\section*{Interdiffusion at fixed volume in a binary solder}

\subsection*{Model and conventions}

A solder layer fills $0\le x\le\ell$ between two rigid contacts that neither emit nor absorb atoms. It is a single-phase substitutional solution of species A and B with atomic fractions $X_B=X$ and $X_A=1-X$. Both species have the same atomic volume $\Omega$, so their concentrations are $c_i=X_i/\Omega$. All fields are functions of $x$ and the time $t$. A prime denotes $\partial/\partial x$, $T$ is the temperature and $k$ is Boltzmann's constant.

We take the vacancies to be in local equilibrium with sources and sinks spread through the layer, so that lattice sites can be added or removed anywhere. Vacant sites are left out of the atom count. Strains are small, and there is no plastic slip. The hydrostatic stress $\sigma$ is one third of the trace of the stress tensor and is positive in tension. An added atom expands the lattice equally in the three directions, so inserting it costs the work $-\Omega\sigma$, and the chemical potential of species $i$ is $\mu_i=\mu_i^0(X,T)-\Omega\sigma$.

Fluxes are measured relative to the lattice and are positive along $+x$. We take each flux to be linear in the force on its own species, with no cross terms:
\begin{equation}\label{eq:flux}
J_i=c_iM_i\,(F_i+\Omega\sigma'),\qquad M_i=\frac{D_i}{kT}.
\end{equation}
Here $M_i$ is the mobility (drift velocity per unit force) and $D_i$ the diffusivity. The back-stress force $\Omega\sigma'$ points towards greater tension and is the same for both species. The chemical, electric and thermal forces are collected in
\begin{equation}\label{eq:force}
F_i=-\left(\frac{\partial\mu_i^0}{\partial X}\right)_T X'+Z_ieE-Q_i\frac{T'}{T}.
\end{equation}
In this expression $e>0$ is the elementary charge and $E$ the electric field. The effective charge number $Z_i$ is negative for an atom pushed along the electron flow, and the heat of transport $Q_i$ is positive for an atom pushed towards the cold side. For differences and averages we write $\delta Q=Q_B-Q_A$ and $\bar Q=X_AQ_A+X_BQ_B$, and likewise for $Z$ and $D$.

\subsection*{Problem 1. Force difference and mean force}

Let $\mu_i^0=\mu_i^*(T)+kT\ln(\gamma_iX_i)$, with activity coefficients $\gamma_i$, and define the thermodynamic factor $\Phi=1+\partial\ln\gamma_B/\partial\ln X_B$ at fixed $T$. Find $F_B-F_A$ and the mean force per atom.

\paragraph{Solution.}
Differentiation gives $\partial\mu_B^0/\partial X=kT\Phi/X_B$. The Gibbs--Duhem relation at fixed temperature and stress, $X_A\,d\mu_A^0+X_B\,d\mu_B^0=0$, then gives $\partial\mu_A^0/\partial X=-kT\Phi/X_A$. We insert both into Eq.~\eqref{eq:force} and use $1/X_A+1/X_B=1/(X_AX_B)$:
\begin{equation}\label{eq:diff}
F_B-F_A=-\frac{kT\Phi}{X_AX_B}X'+\delta Z\,eE-\delta Q\,\frac{T'}{T}.
\end{equation}
In the average weighted by the atomic fractions the chemical forces cancel:
\begin{equation}\label{eq:mean}
X_AF_A+X_BF_B=\bar Z\,eE-\bar Q\,\frac{T'}{T}.
\end{equation}

\subsection*{Problem 2. Volume flux and segregation flux}

Let $\theta$ be the net volume of atoms added per unit undeformed volume, with $\theta=0$ at the start. Find the balance equations for $\theta$ and $X$. Then evaluate the flux that separates the species when there is no stress gradient.

\paragraph{Solution.}
A unit undeformed volume holds $(1+\theta)X_i/\Omega$ atoms of species $i$, so conservation of atoms reads $\partial_t[(1+\theta)X_i]=-\Omega J_i'$. We define the volume flux and the segregation flux by
\begin{equation}\label{eq:defs}
J_V=\Omega\,(J_A+J_B),\qquad j=X_AJ_B-X_BJ_A .
\end{equation}
Since $j=J_B-X_B(J_A+J_B)$, it is the flux of B in excess of B's share of the total flow. The sum of the two conservation laws gives the balance for $\theta$. Taking $X_A$ times the law for B minus $X_B$ times the law for A gives $(1+\theta)\,\partial_tX=-\Omega(X_AJ_B'-X_BJ_A')$. In terms of Eq.~\eqref{eq:defs} the two balances are
\begin{equation}\label{eq:balance}
\partial_t\theta=-J_V',\qquad (1+\theta)\,\partial_tX=-\Omega j'-J_VX'.
\end{equation}
For $\sigma'=0$, Eq.~\eqref{eq:flux} gives
\begin{equation}\label{eq:free}
\Omega j=X_AX_B\,(M_BF_B-M_AF_A).
\end{equation}
Without back stress, segregation therefore follows the difference of the drift velocities $M_iF_i$. If also $E=0$ and $T'=0$, the chemical forces of Problem 1 turn this into $\Omega j=-D_f\Phi X'$, where
\begin{equation}\label{eq:Df}
D_f=X_AD_B+X_BD_A
\end{equation}
is the stress-free (Darken) coefficient.

\subsection*{Problem 3. The flux at fixed volume}

Suppose that no part of the layer can gain or lose volume, $\partial_t\theta=0$. Find the back stress and the flux of B.

\paragraph{Solution.}
By Eq.~\eqref{eq:balance}, $J_V$ is uniform. It vanishes at the contacts, so it vanishes throughout:
\begin{equation}
c_AM_A(F_A+\Omega\sigma')+c_BM_B(F_B+\Omega\sigma')=0 .
\end{equation}
This constraint fixes the stress gradient,
\begin{equation}\label{eq:back}
\Omega\sigma'=-\frac{c_AM_AF_A+c_BM_BF_B}{c_AM_A+c_BM_B}.
\end{equation}
When we add $F_B$ to it, the terms in $c_BM_BF_B$ cancel, and the net force on a B atom is
\begin{equation}
F_B+\Omega\sigma'=\frac{c_AM_A}{c_AM_A+c_BM_B}\,(F_B-F_A).
\end{equation}
Multiplication by $c_BM_B$ gives the volume-constrained interdiffusion flux:
\begin{equation}\label{eq:main}
\boxed{\,J_B=-J_A=\frac{c_AM_A\,c_BM_B}{c_AM_A+c_BM_B}\,(F_B-F_A)\,}
\end{equation}
Its premises are equal atomic volumes, the flux law \eqref{eq:flux} and zero net volume flux. Because $J_A=-J_B$, the segregation flux $j$ equals $J_B$. Three consequences follow.
\begin{enumerate}
\item The prefactor is positive, so B moves along $+x$ when $F_B>F_A$, whatever the signs of the two forces. The mobilities set the rate and, unlike in Eq.~\eqref{eq:free}, have no part in the direction.
\item A force $f$ added to both species changes $\Omega\sigma'$ by $-f$ and leaves $J_B$ unchanged.
\item The reciprocal of the prefactor is $1/(c_AM_A)+1/(c_BM_B)$, so the smaller of the two products limits the flux. For $c_AM_A\gg c_BM_B$, $J_B\to c_BM_B(F_B-F_A)$.
\end{enumerate}

\subsection*{Problem 4. Diffusion and drift}

Write Eq.~\eqref{eq:main} as a diffusion term plus a drift term, and compare its diffusion coefficient with $D_f$.

\paragraph{Solution.}
With $c_iM_i=X_iD_i/(\Omega kT)$, the prefactor becomes $X_AX_BD_c/(\Omega kT)$, where the constrained coefficient is
\begin{equation}\label{eq:Dc}
D_c=\frac{D_AD_B}{\bar D},\qquad \bar D=X_AD_A+X_BD_B .
\end{equation}
Inserting the force difference \eqref{eq:diff} gives
\begin{equation}\label{eq:drift}
\Omega J_B=-D_c\Phi X'+\frac{X_AX_BD_c}{kT}\left(\delta Z\,eE-\delta Q\,\frac{T'}{T}\right).
\end{equation}
With $\theta=0$ and $J_V=0$, the composition obeys $\partial_tX=-\Omega J_B'$. A current drives segregation through $\delta Z$, and a temperature gradient drives it through $\delta Q$.

For the comparison we multiply out $D_f\bar D$ and use $X_A+X_B=1$:
\begin{equation}\label{eq:identity}
D_f\bar D-D_AD_B=X_AX_B(\delta D)^2 .
\end{equation}
Division by $\bar D$ shows that $D_c\le D_f$. In a mixture the two coefficients coincide when $D_A=D_B$, and otherwise the constraint slows interdiffusion.

\subsection*{Problem 5. The stress produced by added volume}

Let the layer be a cubic crystal with its cube axes along $x$, $y$ and $z$. Its stiffness constants $C_{11}$ and $C_{12}$ and its linear expansion coefficient $\alpha$ are independent of $X$ and $T$, and it is free of stress at $\theta=0$ and $T=T_0$. The contacts keep the thickness fixed and hold the lateral strains at zero. The temperature is held at
\begin{equation}\label{eq:T}
T=T_0+\Delta T\left(\frac{x}{\ell}-\frac12\right),\qquad \Delta T>0,
\end{equation}
so the contact at $x=0$ is cold and the one at $x=\ell$ is hot. Find $\sigma$ in terms of $\theta$ and $T$.

\paragraph{Solution.}
Added atoms and heating produce the stress-free strain $\eta=\theta/3+\alpha(T-T_0)$ in each direction. Its average over the layer is zero, because no atoms cross the contacts and $T$ averages to $T_0$. With the total strain $\varepsilon_{xx}$ along $x$, Hooke's law reads
\begin{equation}
\begin{aligned}
\sigma_{xx}&=C_{11}\varepsilon_{xx}-(C_{11}+2C_{12})\eta,\\
\sigma_{yy}=\sigma_{zz}&=C_{12}\varepsilon_{xx}-(C_{11}+2C_{12})\eta .
\end{aligned}
\end{equation}
Mechanical equilibrium makes $\sigma_{xx}$ uniform, so it equals its own average. That average is zero, since $\varepsilon_{xx}$ averages to zero at fixed thickness. Hence $\varepsilon_{xx}=(C_{11}+2C_{12})\eta/C_{11}$, and $\sigma=2\sigma_{yy}/3$ becomes
\begin{equation}\label{eq:K}
\sigma=-K\,[\theta+3\alpha(T-T_0)],\qquad
K=\frac{2\,(C_{11}-C_{12})(C_{11}+2C_{12})}{9\,C_{11}}.
\end{equation}
For $K>0$, added atoms put a region into compression, and the back-stress force drives atoms out of it. At a fixed temperature profile, Eq.~\eqref{eq:balance} gives $\partial_t\sigma=KJ_V'$.

\subsection*{Problem 6. When the constraint holds}

Take an ideal solution ($\Phi=1$) of mean composition $X_0$ and a uniform field $E$. Work to first order in $\Delta T$, $E$, $u=X-X_0$ and $s=\Omega\sigma/(kT_0)$, so that all coefficients are evaluated at $X_0$ and $T_0$. Find the relaxation rates of the elastic layer and the condition under which Eq.~\eqref{eq:main} governs its slow relaxation.

\paragraph{Solution.}
Equation \eqref{eq:flux} gives $\Omega J_A=D_A(u'+X_As')$ and $\Omega J_B=D_B(-u'+X_Bs')$, each plus an electric and thermal drift term that is uniform to this order. The combinations \eqref{eq:defs} are
\begin{equation}
\begin{aligned}
\Omega j&=-D_fu'+X_AX_B\,\delta D\,s'+\text{const},\\
J_V&=-\delta D\,u'+\bar Ds'+\text{const}.
\end{aligned}
\end{equation}
The term $J_VX'$ in Eq.~\eqref{eq:balance} is of second order. With the dimensionless stiffness $\beta=K\Omega/(kT_0)$, the balances are $\partial_tu=-\Omega j'$ and $\partial_ts=\beta J_V'$, or
\begin{equation}\label{eq:matrix}
\partial_t\begin{pmatrix}u\\ s\end{pmatrix}=\mathsf D\begin{pmatrix}u''\\ s''\end{pmatrix},\qquad
\mathsf D=\begin{pmatrix}D_f&-X_AX_B\,\delta D\\ -\beta\,\delta D&\beta\bar D\end{pmatrix}.
\end{equation}
By Eq.~\eqref{eq:identity}, $\det\mathsf D=\beta D_AD_B$, so the eigenvalues are the roots of
\begin{equation}\label{eq:poly}
p(\lambda)=\lambda^2-(D_f+\beta\bar D)\lambda+\beta D_AD_B .
\end{equation}
Both fluxes vanish at the contacts and $\mathsf D$ is invertible, so a departure from the steady state has zero slope there. It is a sum of modes $\cos(n\pi x/\ell)$ with $n=1,2,\dots$, which decay at the rates $n^2\pi^2\lambda_\pm/\ell^2$, where $\lambda_-\le\lambda_+$ are the two roots.

To bound the roots, we note that $p(\beta\bar D)=-\beta\bar D(D_f-D_c)\le0$. The roots are therefore real, with $\lambda_+\ge\beta\bar D$. Their sum and product are positive, so both are positive and $\lambda_+\le D_f+\beta\bar D$. From $\lambda_+\lambda_-=\beta\bar DD_c$ we obtain
\begin{equation}\label{eq:bound}
\frac{D_c}{1+r}\le\lambda_-\le D_c,\qquad
\frac{\lambda_+}{\lambda_-}\ge\frac1r,\qquad r=\frac{D_f}{\beta\bar D}.
\end{equation}
In a slow mode the two rows of the eigenvalue equation give $\Omega j=-\lambda_-u'$ and $J_V=\lambda_-s'/\beta$, with $(\beta\bar D-\lambda_-)\,s=\beta\,\delta D\,u$. Since $|\delta D|\le D_A+D_B=D_f+\bar D$ and $\lambda_-\le D_f$, we have for $r<1$
\begin{equation}
\left|\frac{J_V}{\Omega j}\right|=\frac{|\delta D|}{\beta\bar D-\lambda_-}\le\frac{r+1/\beta}{1-r}.
\end{equation}
The constraint of Problem 3 thus describes the layer when $\beta\gg1$, $r\ll1$ and $t\gg\ell^2/(\pi^2\lambda_+)$. The fast modes have then decayed, and the remaining relaxation proceeds with the coefficient $D_c$.

\subsection*{Problem 7. A thermal gradient alone}

Set $E=0$ and take an ideal solution with constant $Q_i$, $\delta Q\ne0$ and $\delta D\ne0$. The profile \eqref{eq:T} is imposed at $t=0$ on a layer of uniform composition $X_0$. Let $\Delta$ denote the value at the hot contact minus that at the cold contact. Find (a) the steady state and, to first order in $\Delta T$, the growth of $\Delta X$ (b) under the constraint and (c) at finite $K$.

\paragraph{Solution.}
(a) In the steady state each flux is uniform, and hence zero. Then $F_A=F_B=-\Omega\sigma'$, whatever the values of $K$ and the mobilities. Setting Eq.~\eqref{eq:diff} to zero gives $X'/(X_AX_B)=-\delta Q\,T'/(kT^2)$, which we integrate, and Eq.~\eqref{eq:mean} gives the stress gradient:
\begin{equation}\label{eq:steady}
\frac{X}{1-X}=\text{const}\times\exp\!\left(\frac{\delta Q}{kT}\right),\qquad
\Omega\sigma'=\bar Q\,\frac{T'}{T}.
\end{equation}
To first order in $\Delta T$,
\begin{equation}\label{eq:ends}
\Delta X_\infty=-X_0(1-X_0)\frac{\delta Q\,\Delta T}{kT_0^2},\qquad
\Delta\sigma_\infty=\frac{\bar Q\,\Delta T}{\Omega T_0}.
\end{equation}
The species with the larger heat of transport collects at the cold contact. The difference of the two heats sets the segregation, and their average sets the stress.

(b) Equation \eqref{eq:drift} gives $\partial_tu=D_cu''$, with $u'=\Delta X_\infty/\ell$ at both contacts. The steady solution is $\Delta X_\infty(x/\ell-1/2)$, and the initial departure from it is its negative. We expand
\begin{equation}
\frac{x}{\ell}-\frac12=-\sum_{n\ \mathrm{odd}}\frac{4}{n^2\pi^2}\cos\frac{n\pi x}{\ell}
\end{equation}
and let each term of the departure decay at its rate $n^2\pi^2D_c/\ell^2$. The difference between the contacts is
\begin{equation}\label{eq:growth}
\frac{\Delta X(t)}{\Delta X_\infty}=1-g\!\left(\frac{t}{\tau_c}\right),\qquad
g(z)=\sum_{n\ \mathrm{odd}}\frac{8\,\exp(-n^2z)}{n^2\pi^2},\qquad
\tau_c=\frac{\ell^2}{\pi^2D_c}.
\end{equation}

(c) At $t=0$ we have $\theta=0$, so Eq.~\eqref{eq:K} gives $\Omega\sigma'=-Q_\alpha T'/T_0$ with $Q_\alpha=3\alpha K\Omega T_0$. The thermal stress thus adds $Q_\alpha$ to both heats of transport. With these total forces in Eq.~\eqref{eq:free}, the initial segregation flux $j_0$ in the interior is
\begin{equation}\label{eq:D0}
\Omega j_0=D_0\frac{\Delta X_\infty}{\ell},\qquad
D_0=\frac{D_B(Q_B+Q_\alpha)-D_A(Q_A+Q_\alpha)}{\delta Q}.
\end{equation}
The initial departures of $u$ and $s$ from the steady state are both proportional to $x/\ell-1/2$. We split them into the slow and fast eigenvectors of $\mathsf D$, which take the shares $a$ and $1-a$ of the departure in $u$. Each part contributes its share of $\lambda_\mp\Delta X_\infty/\ell$ to $\Omega j_0$, so $D_0=a\lambda_-+(1-a)\lambda_+$. Each part then decays as in (b), with the time constant $\tau_\pm=\ell^2/(\pi^2\lambda_\pm)$:
\begin{equation}\label{eq:two}
\frac{\Delta X(t)}{\Delta X_\infty}=1-a\,g\!\left(\frac{t}{\tau_-}\right)-(1-a)\,g\!\left(\frac{t}{\tau_+}\right),\qquad
a=\frac{\lambda_+-D_0}{\lambda_+-\lambda_-}.
\end{equation}

\subsection*{Problem 8. Sn and Pb in a joint without current}

Let A be Pb and B be Sn. A joint of thickness $\ell=20~\mu$m and Sn fraction $X_0=0.1$ is held at $T_0=420$~K with $\Delta T=4$~K. We model it as the ideal single-phase layer of Problems 5 to 7, with the assumed parameters $\Omega=0.03$~nm$^3$, $D_A=10$~nm$^2$/s, $D_B=40$~nm$^2$/s, $Q_A=0.2$~eV and $Q_B=0.1$~eV. The compiled room-temperature values for fcc Pb are $C_{11}=49.66$~GPa and $C_{12}=42.31$~GPa (Blaschke) and $\alpha=28.9$~ppm/K (Kaye and Laby). We assume that they hold unchanged for the solution at $T_0$. All results are those of this model.

Find (a) the constrained flux of Sn at uniform composition, (b) the time scales and the growth of the segregation, and (c) the final state.

\paragraph{Solution.}
(a) At uniform composition the forces are $F_i=-Q_i\Delta T/(T_0\ell)$, which gives $F_A=-95.2$~eV/m for Pb and $F_B=-47.6$~eV/m for Sn. Both point towards the cold contact. Equation \eqref{eq:back} gives the opposing force $\Omega\sigma'=80.6$~eV/m, or a stress gradient of $0.430$~MPa/$\mu$m.

The net force is then $-14.7$~eV/m on Pb and $33.0$~eV/m on Sn. Equation \eqref{eq:main} gives
\begin{equation}
J_{\mathrm{Sn}}=-J_{\mathrm{Pb}}=121~\mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}.
\end{equation}
Sn moves towards the hot contact, against its own thermal force, because the back-stress force exceeds that force. Without a stress gradient, Eq.~\eqref{eq:free} would give $j=-78.9~\mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$, directed towards the cold contact. The constraint reverses the segregation flux because $D_BQ_B>D_AQ_A$ while $Q_B<Q_A$.

(b) The diffusion coefficients are $\bar D=13$~nm$^2$/s, $D_f=37$~nm$^2$/s and $D_c=30.8$~nm$^2$/s, so that $\tau_c=1.32 \times 10^{6}$~s. Equation \eqref{eq:K} gives $K=4.42$~GPa, and hence $\beta=22.8$ and $r=0.125$. The roots of Eq.~\eqref{eq:poly} are $\lambda_+=304$~nm$^2$/s and $\lambda_-=30.1$~nm$^2$/s. The slow root lies $2.3$ percent below $D_c$, within the bound \eqref{eq:bound}. The fast modes decay with $\tau_+=1.33 \times 10^{5}$~s and the slow ones with $\tau_-=1.35 \times 10^{6}$~s.

The thermal stress contributes $Q_\alpha=0.0301$~eV, and Eq.~\eqref{eq:D0} gives $D_0=-29.0$~nm$^2$/s. Its negative sign means that the segregation flux in the interior starts out towards the cold contact, before the back stress has built up. The slow share, $a=1.22$, accordingly exceeds 1. The ratio $\Delta X/\Delta X_\infty$ takes the following values:
\begin{center}
\begin{tabular}{lcc}
 & $t=\tau_c$ & $t=3\tau_c$\\
\hline
constrained, Eq.~\eqref{eq:growth} & $0.70$ & $0.96$\\
finite $K$, Eq.~\eqref{eq:two} & $0.63$ & $0.95$
\end{tabular}
\end{center}

(c) Both solutions tend to the state \eqref{eq:ends}. With $\delta Q=-0.10$~eV and $\bar Q=0.19$~eV, the Sn fraction at the hot contact exceeds that at the cold contact by $0.237$ percentage points, and $\Delta\sigma_\infty=9.66$~MPa. Since $\sigma$ averages to zero, the hot side ends up Sn-enriched and in tension, and the cold side Pb-enriched and in compression. Raising both heats of transport by the same amount would increase $\Delta\sigma_\infty$ and leave the constrained Sn flux and $\Delta X_\infty$ unchanged, because both are proportional to $Q_{\mathrm{Pb}}-Q_{\mathrm{Sn}}$.

The segregation at finite $K$ lags behind the constrained one on the way to their common final value, as the plot of $\Delta X/\Delta X_\infty$ against $t/\tau_c$ shows for this joint, with $\beta=22.8$ and $r=0.125$. The relative lag is largest before the fast modes decay at $t\approx\tau_+$, while the back stress is still building up. Afterwards Eq.~\eqref{eq:two} relaxes with $\tau_-=1.02\,\tau_c$, at nearly the rate of Eq.~\eqref{eq:growth}, and the two curves merge within a few $\tau_c$.

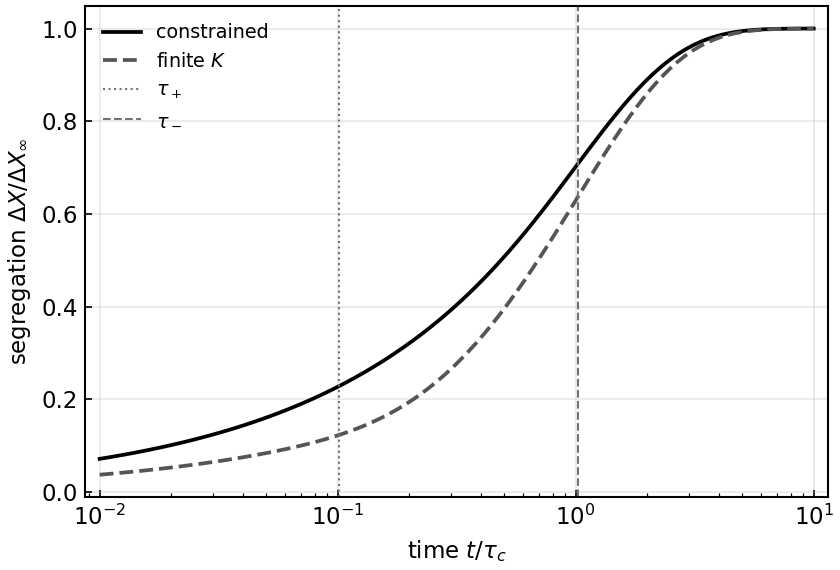

